Charge response and the stretching force constant of a two-level LiH dimer

PROBLEM

A LiH molecule is modelled by two orthonormal orbitals, one on Li (site 1) and one on H (site 2). Two electrons of opposite spin occupy a real normalised orbital ψ = (ψ₁, ψ₂)ᵀ, and qᵢ = 2ψᵢ² − 1 is the excess number of electrons on site i. The bond length is R = R₀ + u. The nuclei move in the potential

E(u) = min over ψ of [2ψᵀH₀ψ + ½ qᵀγq] + E_rep(u).

The matrix H₀ has constant diagonal elements h₁ and h₂ and off-diagonal elements −t, with t = t₀ exp(−κu). The repulsion is E_rep = A exp(−pu). The charge kernel γ has the Hubbard energies U₁ and U₂ on its diagonal, and its off-diagonal element is the Coulomb (Madelung) term

g = e²/[4πε₀ √(R² + d²)].

The following parameters are assumed, so all numerical results are those of the model:

R₀ = 1.6 Å, d = 1.7 Å
Δ₀ = h₁ − h₂ = 5.0 eV, t₀ = 1.5 eV
κ = 1.0 Å⁻¹, p = 4.0 Å⁻¹
U₁ = 5.0 eV, U₂ = 12.0 eV

The masses are 7.016 amu for Li and 1.008 amu for H, and e²/(4πε₀) = 14.40 eV Å. The amplitude A is fixed by requiring equilibrium at u = 0. Vibrations are treated as harmonic. In parts (a) to (c), γ is held at its value at R₀.

(a) Express the force constant Φ = d²E/du² through the bare force constant Φ_bare, the charge derivatives aᵢ = ∂qᵢ/∂u and the bare susceptibility χᵢⱼ = ∂qᵢ/∂Vⱼ. Here V = γq is the vector of site potential energies, and "bare" derivatives treat u and V as independent variables. Find the sign of Φ − Φ_bare.

(b) Find the self-consistent charge transfer, the amplitude A and Φ_bare.

(c) Find Φ, its limit when the site charges are pinned at their equilibrium values, and the stretching wavenumbers.

(d) Let g follow the bond length, refit A, and find Φ again.

SOLUTION

(a) General formula

Variation of ψ at fixed norm gives (H₀ + diag V)ψ = λψ with V = γq. Since t > 0, the components of ψ have the same sign at the minimum, so λ is the lower eigenvalue, which is nondegenerate. For independent V and u define

G(V, u) = 2λ(V, u) − V₁ − V₂ + E_rep(u).

The Hellmann–Feynman theorem gives ∂G/∂Vᵢ = 2ψᵢ² − 1 = qᵢ. The second derivatives of G are therefore

∂²G/∂u² = Φ_bare,  ∂²G/∂u∂Vᵢ = aᵢ,  ∂²G/∂Vᵢ∂Vⱼ = χᵢⱼ.

Because 2ψᵀH₀ψ = 2λ − V₁ − V₂ − Vᵀq, the energy at self-consistency is

E = G(V, u) − ½ Vᵀγ⁻¹V.  (1)

The right side is stationary in V, since its gradient q − γ⁻¹V vanishes. Hence dE/du = ∂G/∂u, and a second differentiation gives

Φ = Φ_bare + aᵀ dV/du.  (2)

The charges respond to the displacement and to the change of potential, dq/du = a + χ dV/du. Self-consistency at fixed γ requires dq/du = γ⁻¹ dV/du. Equating the two gives dV/du = (γ⁻¹ − χ)⁻¹a, and (2) becomes

Φ = Φ_bare + aᵀ(γ⁻¹ − χ)⁻¹a.  (3)

The eigenvalue λ is the minimum over ψ of functions linear in V, so it is concave in V and χ is negative semidefinite. For positive definite γ, the matrix γ⁻¹ − χ and its inverse are then positive definite. The charge response thus stiffens the mode whenever a ≠ 0.

(b) Ground state and bare force constant

The total charge is zero, so q = x s with s = (−1, 1)ᵀ, where x is the number of electrons transferred from Li to H. The charge energy is ½Kx², with

K = sᵀγs = U₁ + U₂ − 2g.

At R₀, g = 6.168 eV and K = 4.664 eV. The diagonal elements of γ are positive and its determinant is U₁U₂ − g² = 22.0 eV², so γ is positive definite.

Let Δ = Δ₀ + V₁ − V₂ be the difference of the shifted site energies. The two eigenvalues are separated by W = √(Δ² + 4t²), and

G = h₁ + h₂ − W + E_rep,  x = ∂G/∂V₂ = Δ/W.  (4)

From V = xγs follows V₂ − V₁ = Kx, so Δ = Δ₀ − Kx. At u = 0 the self-consistency condition reads

x = (Δ₀ − Kx)/√[(Δ₀ − Kx)² + 4t₀²].

The left side rises with x and the right side falls, so the root is unique. Numerical solution gives

x = 0.5954,  Δ = 2.223 eV,  W = 3.734 eV.

At fixed Δ, with dt/du = −κt,

∂W/∂u = −4κt²/W,
∂²W/∂u² = 8κ²t²/W − 16κ²t⁴/W³ = (4κ²t²/W)(1 + x²),

where 4t²/W² = 1 − x² was used. The equilibrium condition ∂G/∂u = 0 gives

pA = 4κt₀²/W = 2.410 eV/Å,  A = 0.6026 eV.

The bare force constant is

Φ_bare = p²A − (4κ²t₀²/W)(1 + x²)  (5)
= 9.641 eV/Å² − 3.265 eV/Å² = 6.376 eV/Å².

(c) Charge-response correction

Differentiating x = Δ/W gives χ = −χ₀ssᵀ and a = b s, where

χ₀ = ∂x/∂Δ = 4t₀²/W³ = 0.1729 eV⁻¹,
b = ∂x/∂u = κΔχ₀ = 0.3843 Å⁻¹.

Since b > 0, stretching the bond at fixed potentials moves electrons towards H.

To invert the matrix in (3), note that (γ⁻¹ + χ₀ssᵀ)γs = (1 + Kχ₀)s. It follows that (γ⁻¹ − χ)⁻¹s = γs/(1 + Kχ₀), and

Φ = Φ_bare + b²K/(1 + Kχ₀).  (6)

The screening factor is 1 + Kχ₀ = 1.806, so

Φ − Φ_bare = (0.3843 Å⁻¹)² × 4.664 eV / 1.806 = 0.381 eV/Å²,

Φ = 6.758 eV/Å² = 108.3 N/m.

The self-consistent charge flow is dx/du = b/(1 + Kχ₀) = 0.213 Å⁻¹.

Now let the kernel grow without bound while the state at u = 0, and with it b and χ₀, is kept fixed. Then dx/du → 0: each site stays neutral relative to its equilibrium population, which is the condition of local neutrality for the vibration. Equation (6) tends to

Φ_pin = Φ_bare + b²/χ₀ = Φ_bare − aᵀχ⁻¹a.  (7)

The matrix χ is singular, because a uniform shift of V moves no charge. Its inverse in (7) is taken on the subspace of zero total charge, where χs = −2χ₀s. Numerically b²/χ₀ = 0.854 eV/Å², and the finite kernel supplies the fraction Kχ₀/(1 + Kχ₀) = 0.446 of this limiting correction.

The plot below shows Φ from (6) against K on a logarithmic axis, with the state at u = 0 kept fixed, so that Φ_bare, b = 0.3843 Å⁻¹ and χ₀ = 0.1729 eV⁻¹ do not change. The force constant rises monotonically from Φ_bare for Kχ₀ ≪ 1 to Φ_pin for Kχ₀ ≫ 1 and is halfway between them at K = 1/χ₀ = 5.78 eV. The model's value K = 4.664 eV lies in this crossover, so neither limit describes its charge response well.

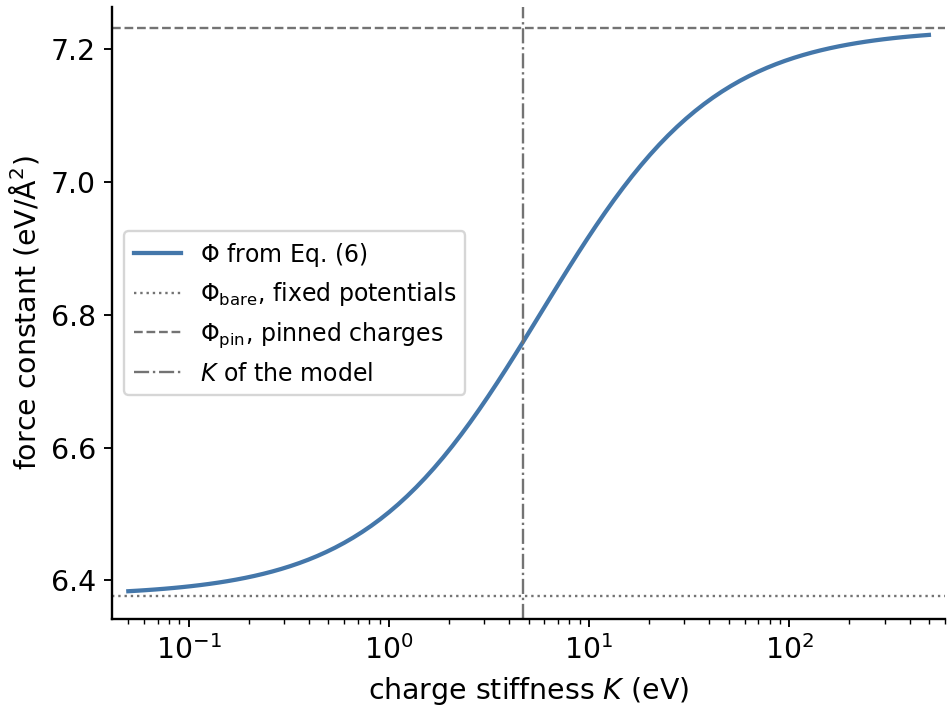

The reduced mass is μ = 0.8814 amu = 1.464 × 10⁻²⁷ kg. With 1 eV/Å² = 16.02 N/m and c the speed of light, the wavenumber ν̃ = √(Φ/μ)/(2πc) takes these values:

Fixed potentials: Φ_bare = 6.376 eV/Å², ν̃ = 1403 cm⁻¹
Self-consistent charges: Φ = 6.758 eV/Å², ν̃ = 1444 cm⁻¹
Pinned charges: Φ_pin = 7.231 eV/Å², ν̃ = 1494 cm⁻¹

The charge response raises the wavenumber by 41 cm⁻¹ above the bare value.

As a check, insert 2ψ₁² = 1 − x and 2ψ₂² = 1 + x in the definition of the energy:

E(u) = min over x of [h₁ + h₂ − Δ₀x − 2t√(1 − x²) + ½Kx²] + E_rep.

Minimising numerically at u = 0 and u = ±δ, with δ = 0.005 Å, gives [E(δ) − 2E(0) + E(−δ)]/δ² = 6.758 eV/Å², in agreement with (6).

(d) Kernel that follows the bond length

Primes denote derivatives with respect to u at u = 0. From the form of g,

K′ = 2gR₀/(R₀² + d²) = 3.622 eV/Å,
K″ = −2g(2R₀² − d²)/(R₀² + d²)² = −0.926 eV/Å².

The kernel at u = 0 is unchanged, so x, Δ, W, χ₀ and b keep their values. Expression (1) remains stationary in V, and its explicit dependence on γ adds ½qᵀγ′q to the slope:

dE/du = ∂G/∂u + ½K′x².  (8)

Equilibrium now requires pA = 4κt₀²/W + ½K′x². This gives A = 0.7631 eV, and (5) gives Φ_bare = 8.944 eV/Å².

The two response equations are dΔ/du = −K dx/du − K′x and dx/du = b + χ₀ dΔ/du. Their solution is

dx/du = (b − χ₀K′x)/(1 + Kχ₀).

By (4), ∂²G/∂u∂Δ = −b. Differentiating (8) therefore gives

Φ = Φ_bare + b(K dx/du + K′x) + K′x dx/du + ½K″x²,

and substitution of dx/du yields

Φ = Φ_bare + [b²K + 2bK′x − χ₀(K′x)²]/(1 + Kχ₀) + ½K″x².  (9)

For K′ = K″ = 0 this reduces to (6). The second term of (9) is 0.854 eV/Å² and the third is -0.164 eV/Å². With the distance-dependent kernel and the refitted repulsion, the model has

Φ = 9.634 eV/Å² = 154.4 N/m,  ν̃ = 1724 cm⁻¹.